\section*{Question}

A first-order grating sends a guided mode into a fibre held at a fixed angle. The layer is a model silicon nitride grating, 400 nm thick, designed for the vacuum wavelength $\lambda_0=$ 1550 nm. The Gaussian beam has field radius $w=$ 5.2 µm at $1/e$ of its peak amplitude. Its axis makes the angle $\theta=$ 8$^\circ$ with the grating normal, measured inside the cladding and positive when the beam leans along the guided propagation.

The cladding has the assumed index $n_c=$ 1.45 on both sides. For its guided mode the corrugated layer is replaced by a homogeneous layer of assumed average index $n_l=$ 1.9. Both indices are taken as independent of wavelength, so the numerical results belong to this model.

Find the full 1 dB bandwidth, its limits and leading corrections in each parameter, and the crossovers between regimes.

\section*{Solution}

\subsection*{(a) Dimensional analysis [3 marks]}

The bandwidth $\Delta\lambda$ depends on two lengths, $\lambda_0$ and $w$, and on the pure numbers $\theta$, $n_c$ and the group index $n_g$ of the grating mode. Hence
\begin{equation}
\frac{\Delta\lambda}{\lambda_0}=\Phi\!\left(\frac{\lambda_0}{w},\theta,n_c,n_g\right),
\end{equation}
as long as the group index is constant across the band.

Let $\kappa$ be the wavenumber mismatch along the grating and $W=w/\cos\theta$ the beam radius projected on it. The coupling relative to its peak can depend only on the dimensionless product $\kappa W$ if the two field profiles have the same fixed shape. A chosen loss therefore fixes $|\kappa|W$. Since $\kappa$ is linear in a small frequency shift, the fractional bandwidth is proportional to $\lambda_0/W$. Part (b) supplies the numerical factor and the dependence on the indices.

\subsection*{(b) Bandwidth at leading order [6 marks]}

Take the time factor $e^{-i\omega t}$ and guided propagation along $+x$. The first diffraction order removes $2\pi/\Lambda$ from the guided wavenumber $\beta$, where $\Lambda$ is the period. Its mismatch with the fibre beam is
\begin{equation}
\kappa(\omega)=\beta(\omega)-\frac{2\pi}{\Lambda}-\frac{\omega}{c}\,n_c\sin\theta .
\end{equation}
The period makes $\kappa$ vanish at $\omega_0=2\pi c/\lambda_0$. With $n$ the effective index at $\omega_0$, this gives $\Lambda=\lambda_0/(n-n_c\sin\theta)$.

The premises are:
\begin{itemize}
\item the radiated amplitude and the trace of the fibre beam on the grating are both proportional to $e^{-x^2/W^2}$;
\item these profiles, the fibre angle and the fraction of power radiated into the fibre order stay fixed across the band;
\item the beam is paraxial and its phase on the grating is linear in $x$.
\end{itemize}
The normalised overlap is then
\begin{equation}
\frac{\int_{-\infty}^{\infty}e^{-2x^2/W^2}e^{i\kappa x}\,dx}{\int_{-\infty}^{\infty}e^{-2x^2/W^2}\,dx}
=e^{-\kappa^2W^2/8}.
\end{equation}
Coupled power is the squared magnitude of the overlap, so relative to its peak it is
\begin{equation}
\frac{\eta}{\eta_0}=e^{-\kappa^2W^2/4}.
\end{equation}
A 1 dB loss means $\eta/\eta_0=10^{-1/10}$. It occurs at
\begin{equation}
|\kappa|=\frac{2s\cos\theta}{w},\qquad s=\sqrt{\frac{\ln 10}{10}} .
\end{equation}

Define the fractional frequency shift $x_\omega=(\omega-\omega_0)/\omega_0$ and $k_0=2\pi/\lambda_0$. Since $d\beta/d\omega=n_g/c$, the first-order mismatch is
\begin{equation}
\kappa=k_0Dx_\omega,\qquad D=n_g-n_c\sin\theta .
\end{equation}
The two edges lie at $x_\omega=\pm q/|D|$, with
\begin{equation}
q=\frac{s\lambda_0\cos\theta}{\pi w}.
\end{equation}
At first order $|\delta\lambda|=\lambda_0|x_\omega|$. The full bandwidth is therefore
\begin{equation}
\boxed{\Delta\lambda_1=\frac{2s}{\pi}\,
\frac{\lambda_0^2\cos\theta}{w\,|n_g-n_c\sin\theta|}} .
\end{equation}
The numerical factor $2s/\pi$ is 0.305.

In frequency the same result reads $\Delta\nu\,\tau=2s/\pi$, where $\tau=w|D|/(c\cos\theta)$. This time is the difference between the guided group delay and the delay of the tilted wavefront over one projected radius. Here $\tau=$ 29.2 fs.

\subsection*{(c) Group index of the layer [4 marks]}

Take the lowest transverse-electric mode, with its electric field parallel to the grooves. For thickness $t$ define
\begin{equation}
P=n_l^2-n_c^2,\qquad V=\frac{\pi t}{\lambda_0}\sqrt P .
\end{equation}
Let $u$ be the transverse wavenumber in the layer times $t/2$. Continuity of the field and its slope gives, for $0<u<\pi/2$,
\begin{equation}
u=V\cos u,\qquad v=u\tan u,\qquad n^2=n_l^2-P\cos^2u ,
\end{equation}
where $v$ is the decay constant in the cladding times $t/2$.

At fixed thickness $V$ is proportional to frequency, so $n_g=d(Vn)/dV$. Differentiating $V=u/\cos u$ gives $dV/du=V(1+v)/u$, and hence
\begin{equation}
n_g=n+\frac{n_l^2-n^2}{n}\,\frac{v}{1+v}.
\end{equation}
The second term is positive and $n>n_c$. Thus $n_g>n_c$ and $D>0$ at every real angle in this layer model.

For the stated layer $V=$ 0.995, $n=$ 1.668 and $n_g=$ 1.867. It follows that $D=$ 1.665 and $\Lambda=$ 1057 nm.

\subsection*{(d) Beam radius, loss level and wavelength [7 marks]}

\textbf{Large beam radius.} The leading result falls as $1/w$. Its correction requires the curvature of $\beta(\omega)$ and of the conversion from frequency to wavelength. Write
\begin{equation}
g=\omega\frac{dn_g}{d\omega},\quad
g_2=\omega^2\frac{d^2n_g}{d\omega^2},\quad
a=\frac qD,\quad b=\frac{g}{2D},\quad p=\frac{g_2}{6D},
\end{equation}
all evaluated at $\omega_0$, with $D>0$. The edge condition through third order is
\begin{equation}
x_\omega+bx_\omega^2+px_\omega^3=\pm a .
\end{equation}
Inversion by powers of $a$ gives
\begin{equation}
x_\pm=\pm a-ba^2\pm(2b^2-p)a^3+O(a^4).
\end{equation}
Because $\lambda=\lambda_0/(1+x_\omega)$, the width is
\begin{equation}
\frac{\Delta\lambda}{\lambda_0}=\frac1{1+x_-}-\frac1{1+x_+}.
\end{equation}
Expansion of the two fractions yields
\begin{equation}
\Delta\lambda=\Delta\lambda_1\left[1+Ka^2+O(a^4)\right],\qquad
K=1+2b+2b^2-p .
\end{equation}
The correction scales as $1/w^2$. Here $a=$ 0.0271 and $K=$ 1.17, so the correction is 0.086\%.

\textbf{Small beam radius.} The formal crossover $Ka^2=1$ lies at
\begin{equation}
w_\times=\frac{s\lambda_0\cos\theta}{\pi D}\sqrt K .
\end{equation}
It equals 152 nm. The paraxial divergence angle $\lambda_0/(\pi n_cw)$ reaches one radian at the larger radius 340 nm. As $w$ shrinks, the paraxial premise is therefore lost before the formal crossover is reached.

\textbf{Loss level.} For a loss of $L$ dB, $s$ is replaced by $s\sqrt L$. The leading width becomes $\Delta\lambda_1\sqrt L$ and its relative correction becomes $KLa^2$. Small $L$ thus gives a width that vanishes as $\sqrt L$, while growing $L$ increases the correction linearly. At 3 dB the leading width is 145 nm.

\textbf{Wavelength.} Hold $w$, $\theta$ and the layer fixed, and reset the period at each design wavelength. Since $dn_g/d\ln\lambda_0=-g$,
\begin{equation}
\frac{d\ln\Delta\lambda_1}{d\ln\lambda_0}=2+\frac gD .
\end{equation}
The local exponent is 2.12. If $w$ and $t$ are scaled in proportion to $\lambda_0$, then $V$ and $D$ stay fixed and $\Delta\lambda_1$ is proportional to $\lambda_0$.

\subsection*{(e) Angle and cladding index [6 marks]}

\textbf{Near-normal beam.} At fixed $w$, with the grating profile matched again at each angle, the angular factor is
\begin{equation}
\frac{\cos\theta}{n_g-n_c\sin\theta}
=\frac1{n_g}\left[1+\rho\theta+\left(\rho^2-\frac12\right)\theta^2+O(\theta^3)\right],
\quad \rho=\frac{n_c}{n_g}.
\end{equation}
The linear term makes a small forward tilt widen the band and a small backward tilt narrow it.

\textbf{Crossover in angle.} The derivative of the angular factor is proportional to $n_c-n_g\sin\theta$. For $n_g>n_c$ the factor has its maximum at
\begin{equation}
\sin\theta_\times=\frac{n_c}{n_g},\qquad
\left.\frac{\cos\theta}{D}\right|_{\theta_\times}=\frac1{\sqrt{n_g^2-n_c^2}} .
\end{equation}
This separates growth with forward tilt from the fall towards grazing. For the layer $\theta_\times=$ 51.0$^\circ$.

The leading bandwidth rises steadily from backward tilt through the normal to its maximum at $\theta_\times$, then falls, while the near-normal expansion keeps rising. Both curves show $\Delta\lambda_1$ against the beam angle for the 400 nm layer, with $w=$ 5.2 µm and $\lambda_0=$ 1550 nm held fixed and the profile and period matched again at each angle.

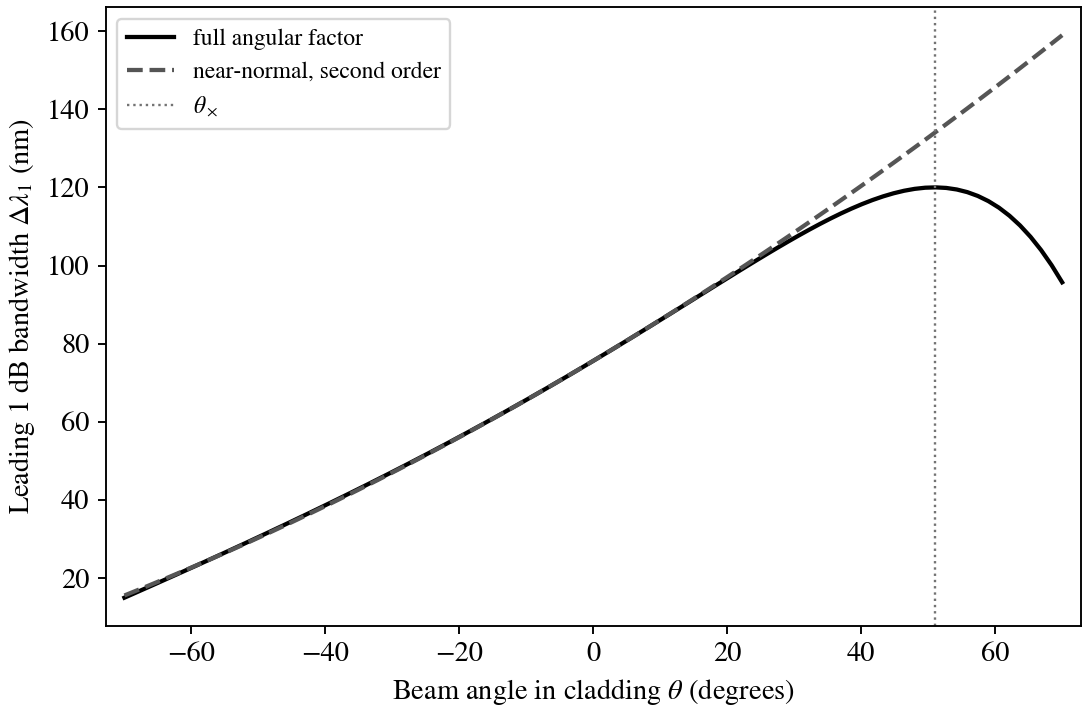

\textbf{Forward grazing beam.} With $\theta=\pi/2-\epsilon$ and $0<\epsilon\ll1$,
\begin{equation}
\frac{\cos\theta}{D}=\frac{\epsilon}{n_g-n_c}
\left[1-\epsilon^2\left(\frac16+\frac{n_c}{2(n_g-n_c)}\right)+O(\epsilon^4)\right].
\end{equation}
The long footprint makes the bandwidth vanish linearly in $\epsilon$. Backward grazing follows from the replacement $n_c\to-n_c$ on the right.

This limit must also respect the linear-phase premise. At one projected radius from the centre, the grating lies $w\tan|\theta|$ along the beam axis from its waist. Division by the Rayleigh length $\pi n_cw^2/\lambda_0$ gives
\begin{equation}
r=\frac{\lambda_0\tan|\theta|}{\pi n_cw}.
\end{equation}
The premise requires $r\ll1$. Here $r=$ 0.0092, and $r=1$ would occur at 86.3$^\circ$. The grazing expansion thus needs $\lambda_0/(\pi n_cw)\ll\epsilon\ll1$.

\textbf{Indices.} Put $S=n_c\sin\theta$ and treat $n_g$ as independent. The two limits are
\begin{equation}
\frac1{|n_g-S|}=
\begin{cases}
\displaystyle \frac1{n_g}\left(1+\frac S{n_g}+\cdots\right), & |S|\ll n_g,\\[2ex]
\displaystyle \frac1{|S|}\left(1+\frac{n_g}{S}+\cdots\right), & |S|\gg n_g .
\end{cases}
\end{equation}
They exchange dominance at $|S|=n_g$. For the layer $S/n_g=$ 0.108, and its inequality $n_g>n_c$ confines it to the side $|S|<n_g$.

\subsection*{(f) Vanishing group mismatch [4 marks]}

Consider a general grating mode for which $D$ can approach zero. Let $D>0$ and $g>0$, and keep the mismatch through second order:
\begin{equation}
\frac{\kappa}{k_0}=Dx_\omega+\frac g2x_\omega^2 .
\end{equation}
For $D^2>2gq$, the band containing $\omega_0$ has fractional width
\begin{equation}
X=\frac{\sqrt{D^2+2gq}-\sqrt{D^2-2gq}}g
=\frac{2q}{D}\left[1+\frac{g^2q^2}{2D^4}+\cdots\right].
\end{equation}
For $D^2\leq2gq$, the minimum of the parabola no longer lies below $-q$. Both edges then satisfy $\kappa/k_0=+q$, and
\begin{equation}
X=\frac{2\sqrt{D^2+2gq}}g
=2\sqrt{\frac{2q}{g}}\left[1+\frac{D^2}{4gq}+\cdots\right].
\end{equation}
The second expansion holds for $D^2\ll2gq$. At the crossover $D_\times=\sqrt{2gq}$ two passbands join, and the width doubles from $\sqrt2D_\times/g$ to $2\sqrt2D_\times/g$. The scaling changes from $w^{-1}$ to $w^{-1/2}$. A narrow band on the second branch also requires $q\ll g$.

With the layer's $g=$ 0.193 and $q=$ 0.0451, the crossover scale is $D_\times=$ 0.132. The actual $D$ exceeds it.

\subsection*{(g) Layer thickness [6 marks]}

\textbf{Thin layer.} For $V\ll1$, $u=V+O(V^3)$ and $n=n_c+PV^2/(2n_c)+O(V^4)$. Differentiation of $Vn$ gives
\begin{equation}
n_g=n_c+\frac{3P}{2n_c}V^2+O(V^4).
\end{equation}
At fixed $\theta<\pi/2$ the bandwidth becomes
\begin{equation}
\Delta\lambda_1=\frac{2s\lambda_0^2\cos\theta}{\pi wn_c(1-\sin\theta)}
\left[1-\frac{3PV^2}{2n_c^2(1-\sin\theta)}+O(V^4)\right].
\end{equation}
The magnitude of the correction reaches one at a thickness of 360 nm, which marks the end of the thin regime.

\textbf{Thick layer.} For $V\gg1$, the mode equation gives $u=(\pi/2)(1-1/V+\cdots)$. Therefore
\begin{equation}
n=n_l-\frac{\pi^2P}{8n_lV^2}\left(1-\frac2V+\cdots\right),
\end{equation}
\begin{equation}
n_g=n_l+\frac{\pi^2P}{8n_lV^2}\left(1-\frac4V+\cdots\right).
\end{equation}
With $S=n_c\sin\theta$, the bandwidth is
\begin{equation}
\Delta\lambda_1=\frac{2s\lambda_0^2\cos\theta}{\pi w(n_l-S)}
\left[1-\frac{\pi^2P}{8n_l(n_l-S)V^2}+\cdots\right].
\end{equation}
The first two terms in the correction to $n_g$ have equal magnitude at $V=4$, or $t=$ 1607 nm. The stated layer lies between the thin and thick crossover scales.

\textbf{Intermediate layer.} Setting $n_g=n_l$ in part (c) gives $v=n/n_l$, which occurs at $t=$ 491 nm. The group index then passes above $n_l$, has its maximum at $t=$ 908 nm, and returns to $n_l$ from above. At fixed $w$, $\theta$ and $\lambda_0$, this maximum gives the smallest leading bandwidth.

\subsection*{(h) Numerical result [4 marks]}

The layer's group index and the given beam radius yield the following leading bandwidths. Each angle has its own matched profile and period.

\begin{center}
\begin{tabular}{lc}
Angle in cladding & $\Delta\lambda_1$ (nm)\\
\hline
$-$8$^\circ$ & 67.6\\
$0^\circ$ & 75.6\\
$+$8$^\circ$ & 83.9\\
$\theta_\times$ & 120
\end{tabular}
\end{center}

For the stated forward angle the leading formula gives 83.94 nm. Solving the layer's mode equation at both 1 dB edges, without expanding in frequency, gives 84.01 nm. The difference agrees with the correction $Ka^2$ from part (d).

\begin{equation}
\boxed{\Delta\lambda\propto\frac{\lambda_0^2\cos\theta}{w\,|n_g-n_c\sin\theta|}}
\end{equation}
This scaling holds for matched Gaussian profiles when $a\ll1$, $|K|a^2\ll1$ and $r\ll1$.